\section*{The model and the claim}

\textbf{Student.} The sixth moment of the pair correlation in the two-dimensional one-component plasma is supposed to be a quadratic polynomial in the coupling. How can that be shown without solving for the correlation function?

\textbf{Lecturer.} By two methods, once the conventions are fixed. Classical point particles of charge $Q$ move in a plane on a rigid, uniform, neutralising background. Two of them at a distance $r$ have the energy $-Q^2\ln(r/L)$, where the length $L$ sets the zero of energy. With $\beta=1/k_BT$, the coupling is $\Gamma=\beta Q^2$. We take an infinite fluid of number density $n$, invariant under translations and rotations, whose pair density is $n^2[1+h(r)]$. Define the dimensionless moments
\begin{equation}
I_{2j}=n\lambda^j\int r^{2j}h(r)\,d^2r,\qquad \lambda=\frac{\pi\Gamma n}{2}.
\end{equation}
Each route will give the three lower moments,
\begin{equation}\label{lower}
I_0=-1,\qquad I_2=-1,\qquad I_4=\Gamma-4,
\end{equation}
and then the sixth-moment sum rule,
\begin{equation}\label{sixth}
I_6=\tfrac34(\Gamma-6)(8-3\Gamma).
\end{equation}

\section*{First route: the renormalised Mayer expansion}

\textbf{Lecturer.} With the transform $\tilde h(k)=\int e^{-i\mathbf k\cdot\mathbf r}h\,d^2r$, the structure factor is $S=1+n\tilde h$. Put $\kappa^2=2\pi\Gamma n=4\lambda$ and $u=k^2/\kappa^2$. The angular average of the plane wave is the Bessel function $J_0(kr)$, whose series gives
\begin{equation}\label{Smom}
S=1+I_0-I_2u+\frac{I_4}{4}u^2-\frac{I_6}{36}u^3+\dots
\end{equation}
The Ornstein--Zernike relation $1/S=1-n\tilde c$ defines the direct correlation function $c$. We shall find that $n\tilde c$ starts with $-1/u$, so its first three terms fix $S$ through $u^3$.

\textbf{Student.} That trades one unknown function for another. What do you know about $c$?

\textbf{Lecturer.} Its generating functional. Allow a nonuniform density $\rho(\mathbf r)$, and let $\Phi[\rho]$ be $-\beta$ times the excess free energy. Then $c(1,2)=\delta^2\Phi/\delta\rho(1)\delta\rho(2)$ at $\rho=n$, where the numerals stand for positions. The background adds terms constant or linear in $\rho$, which drop out of $c$. Mayer's theorem gives $\Phi$ as the sum of the connected diagrams with two or more vertices that stay connected when any one vertex is removed. Each vertex carries a factor $\rho$ and is integrated over, each bond carries $e^v-1$ with $v=\Gamma\ln(r/L)$, and each diagram is divided by its symmetry number.

\textbf{Student.} Your bond grows with distance. Those integrals diverge.

\textbf{Lecturer.} We therefore replace $v$ by a screened potential with transform $-2\pi\Gamma/(k^2+\mu^2)$, regroup the series, and let $\mu\to0$ afterwards. Expand each bond as $\sum_{m\ge1}v^m/m!$ and draw $v^m$ as $m$ parallel lines. The diagrams fall into three classes: the single line, the rings in which every vertex meets two lines, and those in which some vertices meet three or more lines.

The single line is $\frac12\iint\rho v\rho$. It contributes $v$ to $c$, and hence $-\kappa^2/k^2=-1/u$ to $n\tilde c$.

In the third class, the vertices with three or more lines are joined by chains of two-line vertices. Summing over the length of each chain replaces it by the renormalised line
\begin{equation}
W=v+v\rho v+v\rho v\rho v+\dots=v+v\rho W,
\end{equation}
where products denote integration over the shared point. Since $\nabla^2v=2\pi\Gamma\delta$ in the limit $\mu\to0$,
\begin{equation}\label{Weq}
\left[\nabla^2-2\pi\Gamma\rho(\mathbf r)\right]W(\mathbf r,\mathbf r')=2\pi\Gamma\,\delta(\mathbf r-\mathbf r').
\end{equation}
At uniform density $\tilde W=-2\pi\Gamma/(k^2+\kappa^2)$, that is, $W=-\Gamma K_0(\kappa r)$ with $K_0$ the modified Bessel function. This line decays exponentially and has an integrable logarithmic singularity at the origin. The third class has become a sum of diagrams with $W$ lines and at least three lines at every vertex, each finite per unit area. Call them prototypes.

\textbf{Student.} A ring has no such vertex at which a chain could end. You still have to sum the rings.

\textbf{Lecturer.} A ring of $m$ vertices has symmetry number $2m$, so
\begin{equation}\label{ringsum}
\Phi_{\rm ring}=\sum_{m\ge2}\frac{\operatorname{Tr}(\rho v)^m}{2m},\qquad
\frac{\delta\Phi_{\rm ring}}{\delta\rho(1)}=\tfrac12(W-v)(1,1).
\end{equation}
Differentiating a chain cuts it in two, which means $\delta W(1,1')/\delta\rho(2)=W(1,2)W(2,1')$. Hence $c_{\rm ring}=\frac12W^2$, and its transform is a convolution:
\begin{equation}\label{ring}
\begin{aligned}
n\tilde c_{\rm ring}&=\frac n2\int\frac{d^2q}{(2\pi)^2}\frac{(2\pi\Gamma)^2}{(q^2+\kappa^2)(|\mathbf q+\mathbf k|^2+\kappa^2)}\\
&=\frac\Gamma4\int_0^1\frac{dt}{1+t(1-t)u}=\frac\Gamma4-\frac{\Gamma}{24}u+O(u^2).
\end{aligned}
\end{equation}
The second line uses $1/(AB)=\int_0^1[tA+(1-t)B]^{-2}dt$, a shift of $\mathbf q$, and $\int(q^2+M^2)^{-2}d^2q=\pi/M^2$ with $M^2=\kappa^2+t(1-t)k^2$.

\textbf{Student.} Infinitely many prototypes remain. Why should they leave those two coefficients alone?

\textbf{Lecturer.} Because each is conformally covariant. Choose one vertex of a prototype $D$ and postpone its integration:
\begin{equation}
D[\rho]=\int\rho(\mathbf r)\,w(\mathbf r)\,d^2r.
\end{equation}
Write positions as complex numbers. Let $z=\chi(\zeta)$ be a one-to-one conformal map of the extended plane, and define a new density
\begin{equation}
\rho_\chi(\zeta)=|\chi'(\zeta)|^2\rho(\chi(\zeta)).
\end{equation}
The Laplacian, the density and the delta function in \eqref{Weq} all acquire the same factor $|\chi'|^2$. The line belonging to $\rho_\chi$ is therefore $W(\chi(\zeta),\chi(\zeta'))$. The vertex weights also carry over, because $\rho_\chi\,d^2\zeta=\rho\,d^2z$. Since $w$ is built from these lines and weights,
\begin{equation}\label{cov}
w_\chi(\zeta)=w(\chi(\zeta)).
\end{equation}

Now let the density vary slowly on the screening length $1/\kappa$. The lines decay exponentially, so we take $w$ to have an expansion in gradients of $\psi=\ln\rho$ at the chosen vertex. Rotational invariance excludes odd orders. Equation \eqref{cov}, applied to dilatations, fixes the power of $\rho$ in each term:
\begin{equation}\label{grad}
w=w_0+\frac{w_1\nabla^2\psi+w_2|\nabla\psi|^2}{\rho}+\text{terms with four or more derivatives}.
\end{equation}
For a given prototype the coefficients $w_0,w_1,w_2$ are functions of $\Gamma$, independent of the density.

\textbf{Student.} Then $D$ contains $w_2\int|\nabla\psi|^2d^2r$. Its second variation is proportional to $k^2$, the very order you need.

\textbf{Lecturer.} So we must show that $w_2=0$. Start from the uniform density, for which $w=w_0$, and use the map $\chi=\zeta/(1-\gamma\zeta)$ with a small real $\gamma$. It produces
\begin{equation}
\rho_\chi=\frac{n}{|1-\gamma\zeta|^4},\qquad
\nabla^2\psi=0,\quad|\nabla\psi|^2=16\gamma^2\quad\text{at }\zeta=0.
\end{equation}
Each derivative brings a factor $\gamma$, so \eqref{grad} gives $w_\chi(0)=w_0+16w_2\gamma^2/n+O(\gamma^4)$. Equation \eqref{cov} gives $w_\chi(0)=w_0$ for every $\gamma$. Therefore $w_2=0$.

\textbf{Student.} That density is infinite at $\zeta=1/\gamma$. Is it slowly varying?

\textbf{Lecturer.} Near the origin it is. The singular point lies $\kappa/\gamma$ screening lengths away, and the premise of \eqref{grad} is that such distant points contribute to no power of $\gamma$. We are left with
\begin{equation}
D=w_0\int\rho\,d^2r+w_1\int\nabla^2\psi\,d^2r+\text{terms with four or more derivatives}.
\end{equation}
The first term is linear in $\rho$ and has no second variation. The second is a surface term, which vanishes for a localised change of a uniform density. Every prototype thus contributes $O(k^4)$ to $\tilde c$.

\textbf{Student.} Why does the same argument not remove the ring term in $u$?

\textbf{Lecturer.} The ring sum is not built from $W$ and the vertex weights alone: its derivative in \eqref{ringsum} contains the bare $v$. Under the map, $v(\chi(\zeta),\chi(\zeta'))-v(\zeta,\zeta')$ tends to $\Gamma\ln|\chi'|$ as the points merge, so the step to \eqref{cov} is not available. Adding the three classes,
\begin{equation}\label{cexp}
n\tilde c=-\frac1u+\frac\Gamma4-\frac{\Gamma}{24}u+O(u^2).
\end{equation}
The Ornstein--Zernike relation turns this into
\begin{equation}
S=u-\Big(1-\frac\Gamma4\Big)u^2+\Big[\Big(1-\frac\Gamma4\Big)^2-\frac{\Gamma}{24}\Big]u^3+O(u^4).
\end{equation}
Comparison with \eqref{Smom} gives the three moments \eqref{lower} and
\begin{equation}\label{split}
I_6=-\tfrac94(\Gamma-4)^2+\tfrac32\Gamma=\tfrac34(\Gamma-6)(8-3\Gamma).
\end{equation}

\section*{Second route: force balance and screening}

\textbf{Student.} You rearranged an infinite series without proving that it converges. Can you reach the result with no series in the coupling?

\textbf{Lecturer.} Yes, from the Born--Green--Yvon hierarchy, which expresses the balance of forces. Choose the unit of length so that $\lambda=1$ and put $g=\Gamma/2$; then $\pi gn=1$. With $z=x+iy$, define $\partial=\frac12(\partial_x-i\partial_y)$ and its conjugate $\bar\partial$, so that
\begin{equation}
\partial\ln|z|=\frac1{2z},\qquad\bar\partial\,\frac1z=\pi\delta(z),
\end{equation}
where $\delta$ is the delta function of the plane. If $H$ is the potential energy, the force on particle $i$ is contained in
\begin{equation}\label{force}
-\beta\,\partial_iH=g\Big[\sum_{l\ne i}\frac1{z_i-z_l}-n\int\frac{d^2z'}{z_i-z'}\Big].
\end{equation}
Let $\hat\rho(z)=\sum_i\delta(z-z_i)$ be the microscopic density, and let $O$ be an observable that depends on the particles in a bounded region. Write $\Delta O=O-\langle O\rangle$, and likewise $\Delta\hat\rho=\hat\rho-n$. Define the cloud of $O$, its field and its pair cloud by
\begin{equation}
\begin{aligned}
\sigma(z)&=\langle\Delta O\,\Delta\hat\rho(z)\rangle,\qquad E(z)=\int\frac{\sigma(z')}{z-z'}\,d^2z',\\
p(z,z')&=\langle\Delta O\,\Delta\hat\rho(z)\,\Delta\hat\rho(z')\rangle-\delta(z-z')\sigma(z).
\end{aligned}
\end{equation}
For a smooth function $\epsilon$ of bounded support, the integral of $\sum_i\partial_i[\epsilon(z_i)\,\Delta O\,e^{-\beta H}]$ over all positions vanishes. Insert \eqref{force} and split the density at $z_i$ into $n+\Delta\hat\rho$. The result is
\begin{equation}\label{master}
\Big\langle\sum_i\epsilon(z_i)\partial_iO\Big\rangle+\int\sigma\,\partial\epsilon\,d^2z+gn\int\epsilon E\,d^2z
+g\iint\frac{\epsilon(z)\,p(z,z')}{z-z'}\,d^2z\,d^2z'=0.
\end{equation}
The delta function in $p$ removes the force of a particle on itself. We assume that \eqref{master} holds in the infinite fluid, and that the truncated correlations and their first derivatives decay faster than any power of the separations.

\textbf{Student.} That ties each correlation to a higher one. You will need a closure approximation.

\textbf{Lecturer.} We need certain moments of the higher correlation, and \eqref{master} supplies them. First let $\epsilon$ be supported far from the region of $O$. The first term vanishes, and since $\epsilon$ is otherwise arbitrary, $gnE=\partial\sigma-g\int p\,(z-z')^{-1}d^2z'$ there. The right side decays faster than any power, so $E$ does too. But the expansion of $E$ at large $z$ has the multipole moments of $\sigma$ as its coefficients. They must all vanish:
\begin{equation}\label{multi}
\int P(z)\,\sigma(z)\,d^2z=0
\end{equation}
for every polynomial $P$ in $z$, with no dependence on $\bar z$.

The rapid decay now lets us take $\epsilon=P$ in \eqref{master}. The second term vanishes by \eqref{multi}. Because $p$ is symmetric, the last term becomes
\begin{equation}
\frac g2\iint\frac{P(z)-P(z')}{z-z'}\,p(z,z')\,d^2z\,d^2z',
\end{equation}
and the quotient is a polynomial in $z$ and $z'$. As a function of $z$, the first part of $p$ is the cloud of the observable $\Delta O\,\Delta\hat\rho(z')$, so it gives zero by \eqref{multi}. The delta-function part gives a multiple of $\int P'\sigma\,d^2z$, which is also zero. In the third term write $P=\bar\partial(\bar zP)$, integrate by parts and use $\bar\partial E=\pi\sigma$. With $\pi gn=1$ this leaves
\begin{equation}\label{weighted}
\int\bar z\,P(z)\,\sigma(z)\,d^2z=\Big\langle\sum_iP(z_i)\,\partial_iO\Big\rangle.
\end{equation}

\textbf{Student.} What do these two rules say about actual correlation functions?

\textbf{Lecturer.} Write the triplet density at the points $0,a,b$ as
\begin{equation}
n^3\left[1+h(a)+h(b)+h(a-b)+h_3(a,b)\right],
\end{equation}
which defines $h_3$. Relabelling the particles gives $h_3(a,b)=h_3(b,a)=h_3(a-b,-b)$. Choose $O=\Delta\hat\rho(0)\,\Delta\hat\rho(b)$ with $b\ne0$, densities at a point being understood as limits of smeared ones. Its cloud is
\begin{equation}
\sigma(z)=n^2\left\{n\,h_3(z,b)+h(b)\,[\delta(z)+\delta(z-b)]\right\}.
\end{equation}
Rule \eqref{multi} becomes
\begin{equation}\label{ruleA}
n\int h_3(a,b)\,P(a)\,d^2a=-[P(0)+P(b)]\,h(b).
\end{equation}
On the right of \eqref{weighted} use $\sum_iP(z_i)\partial_i\hat\rho(z)=-\partial[P(z)\hat\rho(z)]$ for each of the two densities in $O$. That gives
\begin{equation}\label{ruleB}
n\int h_3(a,b)\,\bar aP(a)\,d^2a=-\left\{\bar bP(b)+P'(0)+P'(b)+[P(b)-P(0)]\,\partial\right\}h(b).
\end{equation}

\textbf{Student.} I still see no equation for the moments of $h$.

\textbf{Lecturer.} Choose $O=\hat\rho(0)/n$. Then $\sigma=\delta+nh$, and \eqref{multi} with $P=1$ gives $I_0=-1$. The pair cloud is $p=n^2h_3(z,z')+n[\delta(z)h(z')+\delta(z')h(z)]$. Insert both in \eqref{master}. The term containing $\delta(z)h(z')$ vanishes on angular integration, and the terms in $\partial\epsilon(0)$ cancel. Put $z=a$ and $z'=a-b$; relabelling and a rotation through $\pi$ give $h_3(a,a-b)=h_3(a,b)$. Since $\epsilon$ is arbitrary,
\begin{equation}\label{bgy}
\partial h(a)=g\Big[E(a)+\frac{h(a)}{a}+n\int\frac{h_3(a,b)}{b}\,d^2b\Big].
\end{equation}
Multiply by $na^{j+1}\bar a^j$ and integrate over $a$. By parts, the left side is $-(j+1)I_{2j}$. The field term is $-I_{2j+2}/(j+1)$, again by parts with $\bar\partial E=\pi\sigma$. The next term is $gI_{2j}$. Hence
\begin{equation}\label{rec}
I_{2j+2}=(j+1)\left[(j+1+g)I_{2j}+gT_j\right],
\end{equation}
where
\begin{equation}
T_j=n^2\iint h_3(a,b)\,\frac{a^{j+1}\bar a^j}{b}\,d^2a\,d^2b.
\end{equation}

\textbf{Student.} For the sixth moment you need $T_2$, which contains $\bar a^2$. Your rules allow one power of $\bar a$ at most, and $1/b$ is no polynomial.

\textbf{Lecturer.} Use the symmetry $(a,b)\to(a-b,-b)$, which has unit Jacobian, and average the two forms of the integral:
\begin{equation}
T_j=\frac{n^2}{2}\iint h_3\,N_j\,d^2a\,d^2b,\qquad
N_j=\frac{a^{j+1}\bar a^j-(a-b)^{j+1}(\bar a-\bar b)^j}{b}.
\end{equation}
Since $N_0=1$, rule \eqref{ruleA} gives $T_0=-I_0=1$, and \eqref{rec} gives $I_2=-1$. Next,
\begin{equation}
N_1=\bar a\,(2a-b)+\frac{\bar b}{b}\,(a-b)^2.
\end{equation}
The first term is a polynomial in $b$ at fixed $a$. Rule \eqref{ruleA}, with the two variables exchanged, makes its contribution to $2T_1$ equal to $-3I_2$. The second is a polynomial in $a$ at fixed $b$ and contributes $-I_2$. So $T_1=-2I_2=2$, and $I_4=2(g-2)=\Gamma-4$. Finally,
\begin{equation}
N_2=\bar a^2(3a^2-3ab+b^2)-\frac{\bar b^2}{b}(a-b)^3+\frac{2\bar b}{b}\,\bar a\,(a-b)^3.
\end{equation}
The term with $\bar a^2$ has lost its denominator. Integrate it over $b$ first: its polynomial takes the values $3a^2$ at $b=0$ and $a^2$ at $b=a$, so it contributes $-4I_4$ to $2T_2$. Integrate the second term over $a$ first, with $P(a)=(a-b)^3$, $P(0)=-b^3$ and $P(b)=0$; it contributes $-I_4$. The third term needs \eqref{ruleB} with the same $P$, for which $P'(0)=3b^2$ and $P'(b)=0$. It contributes
\begin{equation}
-2n\int\left(3|b|^2h+b^2\bar b\,\partial h\right)d^2b=-2(3-2)I_2=-2I_2.
\end{equation}
Therefore
\begin{equation}\label{Ttwo}
T_2=-\tfrac52I_4-I_2,
\end{equation}
and \eqref{rec} gives
\begin{equation}
I_6=9\Big(1-\frac g2\Big)I_4-3gI_2=-\tfrac94(\Gamma-4)^2+\tfrac32\Gamma.
\end{equation}
This is \eqref{split}, and so the sum rule \eqref{sixth} again.

\section*{The check at $\Gamma=2$}

\textbf{Student.} I want a case in which I can do the integrals myself.

\textbf{Lecturer.} Take $\Gamma=2$, where our unit of length makes $\pi n=1$. The potential energy of a particle in the background is $|z|^2$ in units of $k_BT$, so the Boltzmann factor is proportional to $\prod_{i<l}|z_i-z_l|^2\prod_ie^{-|z_i|^2}$. By Vandermonde's formula this is proportional to the squared modulus of a Slater determinant of the orthonormal orbitals $z^me^{-|z|^2/2}/\sqrt{\pi m!}$. The many-particle densities are then determinants of the kernel that projects on these orbitals. For infinitely many particles that kernel is $\pi^{-1}\exp(z\bar z'-|z|^2/2-|z'|^2/2)$, and the determinants of order two and three give
\begin{equation}
h(r)=-e^{-\pi nr^2},\qquad h_3(a,b)=e^{-|a|^2-|b|^2}\left(e^{a\bar b}+e^{\bar ab}\right).
\end{equation}
With $t=\pi nr^2$ the moments are
\begin{equation}
I_{2j}=-\int_0^\infty t^je^{-t}\,dt=-j!.
\end{equation}
Thus $I_0$, $I_2$ and $I_4$ are $-1$, $-1$ and $-2$, in agreement with \eqref{lower}. The Gaussian has $I_6=-6$, and the polynomial \eqref{sixth} gives $-6$.

\textbf{Student.} Two errors could cancel in the final number. Do the intermediate results hold as well?

\textbf{Lecturer.} For the first route, transform the Gaussian to get $S=1-e^{-u}$. Then
\begin{equation}
n\tilde c=-\frac1{e^u-1}=-\frac1u+\frac12-\frac{u}{12}+\dots,
\end{equation}
which is \eqref{cexp} at $\Gamma=2$. The single line and the rings account for all three terms, leaving nothing for the sum of the prototypes.

For the second route, expand the two exponentials of $h_3$ in the definition of $T_j$. The angular integrations remove every term except $\bar ab$, which gives $T_j=(j+1)!$. In particular $T_2=6$, while \eqref{Ttwo} with the Gaussian moments gives $6$.

\textbf{Student.} The Gaussian is negative everywhere, yet your polynomial is positive between $\Gamma=8/3$ and $\Gamma=6$. Is that a contradiction?

\textbf{Lecturer.} It is a consequence for the shape of $h$. If $h$ were nowhere positive, $I_0=-1$ would force all the higher moments to be negative. But $I_6\ge0$ for $8/3\le\Gamma\le6$, and $I_4\ge0$ for $\Gamma\ge4$. In any fluid that meets our premises with $\Gamma\ge8/3$, the function $h$ therefore takes both signs.

This sign argument can be read from the plot of $I_4$ and $I_6$ against the coupling, as given by \eqref{lower} and \eqref{sixth}; both curves pass through the negative moments of the Gaussian at $\Gamma=2$. The parabola $I_6$ rises through zero at $\Gamma=8/3$, and by the time it falls back at $\Gamma=6$ the line $I_4$ is already positive. From $\Gamma=8/3$ on, the two moments are never both negative.

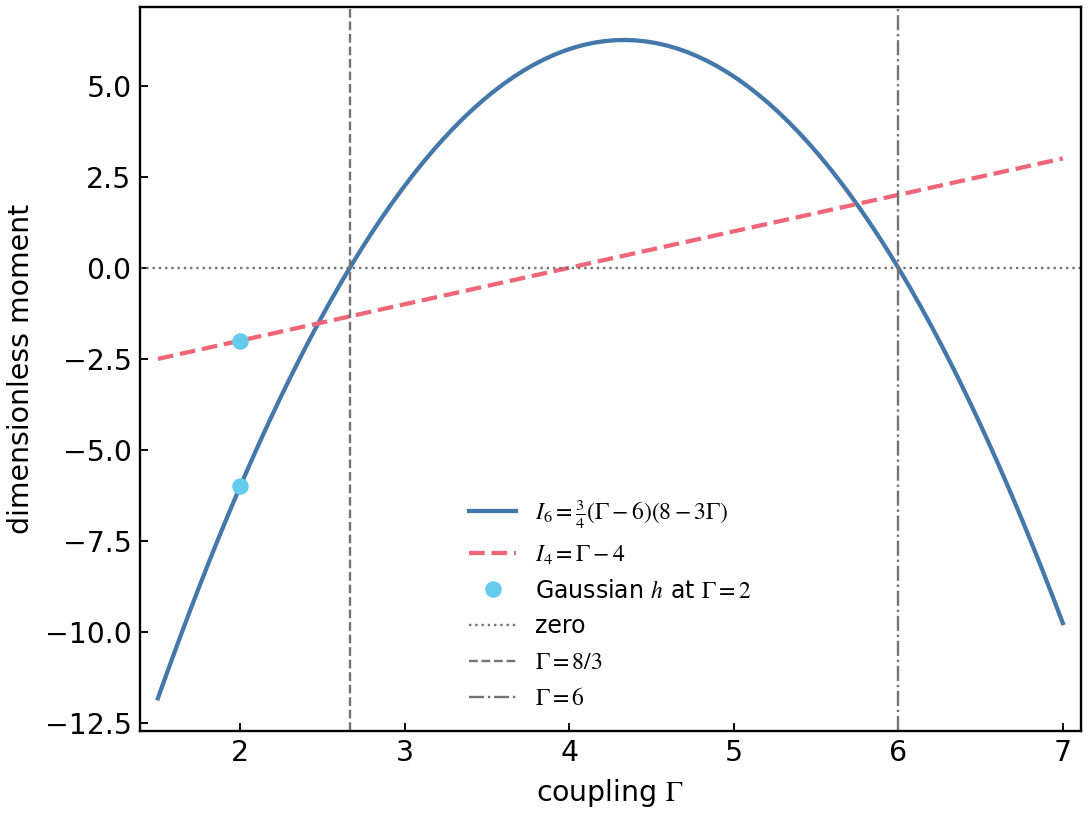

\section*{What each route assumes}

\textbf{Student.} Then list the premises. Which do the routes share?

\textbf{Lecturer.} Both take classical point charges with the logarithmic interaction, a rigid uniform background, and an infinite equilibrium state invariant under translations and rotations. Both need the sixth moment to converge absolutely.

The first route adds three premises. The regrouped Mayer series, with $\mu\to0$ taken after the chains are summed, represents the free-energy functional at the coupling in question. Each prototype has the gradient expansion \eqref{grad}. And the sum over prototypes may be interchanged with the expansion in $k$, so that their separate remainders of order $k^4$ add up to a remainder of that order.

\textbf{Student.} What survives if I refuse to grant anything about that infinite sum?

\textbf{Lecturer.} A statement about formal power series in $\Gamma$. Measure lengths in units of $1/\kappa$. Each line then carries a factor $\Gamma$, and each integrated vertex a factor $n/\kappa^2=1/(2\pi\Gamma)$. For a prototype with $V$ vertices and $\ell$ lines, $w$ is proportional to $\Gamma^{\ell-V+1}$. Since $\ell\ge3V/2$, the exponent is at least $V/2+1$, and finitely many prototypes occur at each power. So \eqref{cexp} holds order by order in $\Gamma$ with no infinite sum to interchange.

\textbf{Student.} And what does the second route put in place of convergence?

\textbf{Lecturer.} Two premises. The force balance \eqref{master} holds in the infinite fluid. The truncated correlations of up to five particles, with their first derivatives, decay faster than any power of the largest separation. Five enter because we applied \eqref{multi} to an observable containing three densities, and the pair cloud of that observable contains two more. This decay justifies the multipole rule, the polynomial test functions, the integrations by parts and the changes in the order of integration. No expansion in $\Gamma$ is made, so the sum rule holds at every coupling at which these premises do.

\textbf{Student.} Both routes use functions of a complex variable. Are they really independent?

\textbf{Lecturer.} That common feature comes from the interaction: the logarithm is the Green function of the Laplacian in the plane. Neither route uses a result of the other. The first works with a functional of nonuniform densities and obtains the term $\frac32\Gamma$ in \eqref{split} from the coefficient of $u$ in the ring sum \eqref{ring}. The second stays in the uniform fluid and obtains the same term from the triplet rule \eqref{ruleB}. Either set of premises is sufficient for \eqref{lower} and \eqref{sixth}.